\section{Strehl ratio of an EUV mirror system: response to changed conditions}
\label{app:strehl}

\subsection{Conventions and result}

The pupil is a circle of unit radius with uniform amplitude, and $\langle\cdot\rangle$ denotes the average over its area. The optical path error $W$ is a length, measured in the wavefront and not on the mirror surfaces. With wavelength $\lambda$, define
\begin{equation}
W_{\rm rms}^2=\langle W^2\rangle-\langle W\rangle^2,\qquad
s=\frac{W_{\rm rms}}{\lambda},\qquad
\psi=\frac{2\pi}{\lambda}\bigl(W-\langle W\rangle\bigr).
\end{equation}
Then $\langle\psi\rangle=0$ and $\langle\psi^2\rangle=\sigma^2$ with $\sigma=2\pi s$. The Strehl ratio $S$ is the scalar irradiance at a fixed image point, divided by its value for $W=0$ at the same wavelength and pupil amplitude. The removed mean contributes a phase factor of modulus one, so
\begin{equation}
S=\bigl|\langle e^{i\psi}\rangle\bigr|^2
=\langle\cos\psi\rangle^2+\langle\sin\psi\rangle^2 .
\label{eq:strehl}
\end{equation}

For every real $\psi$, $1-\cos\psi=2\sin^2(\psi/2)\le\psi^2/2$. Averaging gives $\langle\cos\psi\rangle\ge1-\sigma^2/2$. If the right-hand side is not negative, squaring preserves the order. Dropping the non-negative sine term in \eqref{eq:strehl} then yields
\begin{equation}
S\ge B=\left[1-\frac{(2\pi s)^2}{2}\right]^2,
\qquad (2\pi s)^2\le 2 .
\label{eq:bound}
\end{equation}

For the small-error expansion, replace $\psi$ by $\epsilon\psi$ with a fixed bounded $\psi$. The cosine average is $1-\epsilon^2\sigma^2/2+O(\epsilon^4)$, and the sine average is $O(\epsilon^3)$ because $\langle\psi\rangle=0$. Hence $S=1-\epsilon^2\sigma^2+O(\epsilon^4)$. The second-order estimate at $\epsilon=1$ is
\begin{equation}
S_2=1-(2\pi s)^2 .
\label{eq:second}
\end{equation}
Setting $S_2=$ 0.8 gives $s=1/$14.0, the Mar\'echal criterion. Setting $B=$ 0.8 gives $s=1/$13.7; every error map with $s$ up to this value has $S\ge$ 0.8.

\subsection{Question}

A model EUV mirror system works at $\lambda=$ 13.5~nm with $W_{\rm rms}=$ 0.3~nm. Its error map is defocus,
\begin{equation}
W_0=\sqrt3\,w\,(2\rho^2-1),\qquad w=W_{\rm rms},
\label{eq:defocus}
\end{equation}
where $\rho$ and $\theta$ are the polar pupil coordinates. Each change below is made alone, from this starting state. In which direction does $S$ move, and by what factor does the loss $1-S$ change?
\begin{itemize}
\item[(a)] The wavelength becomes 6.75~nm, with $W_0$ in nanometres and the uniform amplitude retained.
\item[(b)] A constant path of 2~nm is added across the pupil.
\item[(c)] Astigmatism $\sqrt6\,v\,\rho^2\cos2\theta$ is added, with $v=$ 0.4~nm.
\item[(d)] A focus adjustment adds $-\sqrt3\,v\,(2\rho^2-1)$, with the same $v$.
\end{itemize}

\subsection{Prediction by reasoning}

Equation \eqref{eq:second} makes the loss proportional to $(W_{\rm rms}/\lambda)^2$.

(a) Halving $\lambda$ doubles $s$. The Strehl ratio falls, and the predicted loss factor is 4.

(b) A constant path leaves $\psi$ unchanged. By \eqref{eq:strehl}, $S$ is unchanged and the factor is 1.

(c) and (d) For an added map $V$ with rms value $v$,
\begin{equation}
W_{\rm rms}^2=w^2+v^2+2C,\qquad
C=\langle W_0V\rangle-\langle W_0\rangle\langle V\rangle .
\end{equation}
In (c), the integral over $\theta$ makes $C=0$. The squares add, the new rms error is 0.5~nm, and $S$ falls with a predicted loss factor of $25/9$. In (d), the two maps have the same shape and opposite signs, so $C=-wv$. The new rms error is $|w-v|=$ 0.1~nm. The Strehl ratio rises, and the predicted loss factor is $1/9$. Equal added rms errors therefore act in opposite directions: the covariance decides the sign.

\subsection{Calculation}

The variable $u=\rho^2$ is uniformly distributed between 0 and 1. For pure defocus, \eqref{eq:strehl} becomes
\begin{equation}
S=\left|\int_0^1 e^{i\sqrt3\,\sigma(2u-1)}\,du\right|^2
=\left[\frac{\sin(\sqrt3\,\sigma)}{\sqrt3\,\sigma}\right]^2 .
\end{equation}
This covers the starting state, (a), (b) and (d). In (c), the average over $\theta$ produces the Bessel function $J_0$:
\begin{equation}
S=\left|\int_0^1
e^{i\sqrt3\,(2\pi w/\lambda)(2u-1)}
J_0\!\left(\sqrt6\,\frac{2\pi v}{\lambda}\,u\right)du\right|^2 .
\end{equation}
The table compares the estimate, the lower bound and the full integral. Its last column is the loss $1-S$ divided by the starting loss, both from the full integral.

\begin{center}
\begin{tabular}{lcccccc}
\hline
State & $W_{\rm rms}$ (nm) & $s$ & $S_2$ & $B$ & $S$ & Loss factor\\
\hline
Start & 0.3 & 0.0222 & 0.98050 & 0.98060 & 0.98066 & 1\\
(a) & 0.3 & 0.0444 & 0.92202 & 0.92354 & 0.92441 & 3.908\\
(b) & 0.3 & 0.0222 & 0.98050 & 0.98060 & 0.98066 & 1\\
(c) & 0.5 & 0.0370 & 0.94585 & 0.94658 & 0.94729 & 2.725\\
(d) & 0.1 & 0.0074 & 0.99783 & 0.99784 & 0.99784 & 0.112\\
\hline
\end{tabular}
\end{center}

All predicted directions are confirmed, and the largest relative deviation of a computed loss factor from its prediction is 2.3\%.

The bound also sets an error budget that does not depend on the shape of the map. At 13.5~nm, $S\ge$ 0.8 is guaranteed up to $W_{\rm rms}=$ 0.987~nm, which is 3.29 times the starting error. At 6.75~nm, the guaranteed budget is half as large, 0.494~nm, because the permitted $s$ is the same.

The estimate $S_2$ and the lower bound $B$ are compared with the full integral $S$ for pure defocus in the figure, as functions of $s$, so that the curves hold at either wavelength. The three nearly coincide for small errors; as $s$ grows, $S_2$ falls well below the full result, while $B$ stays closer to it. The marked lines meet on the curve of $B$ at $s=$ 0.0731, where the guarantee $S\ge$ 0.8 ends, and the defocus curve passes slightly above this point.

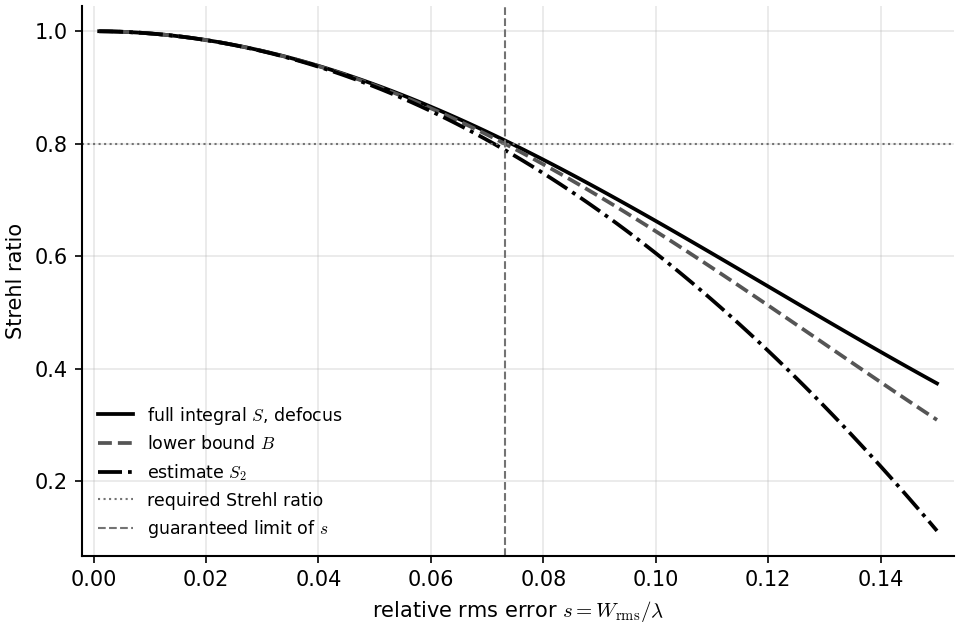

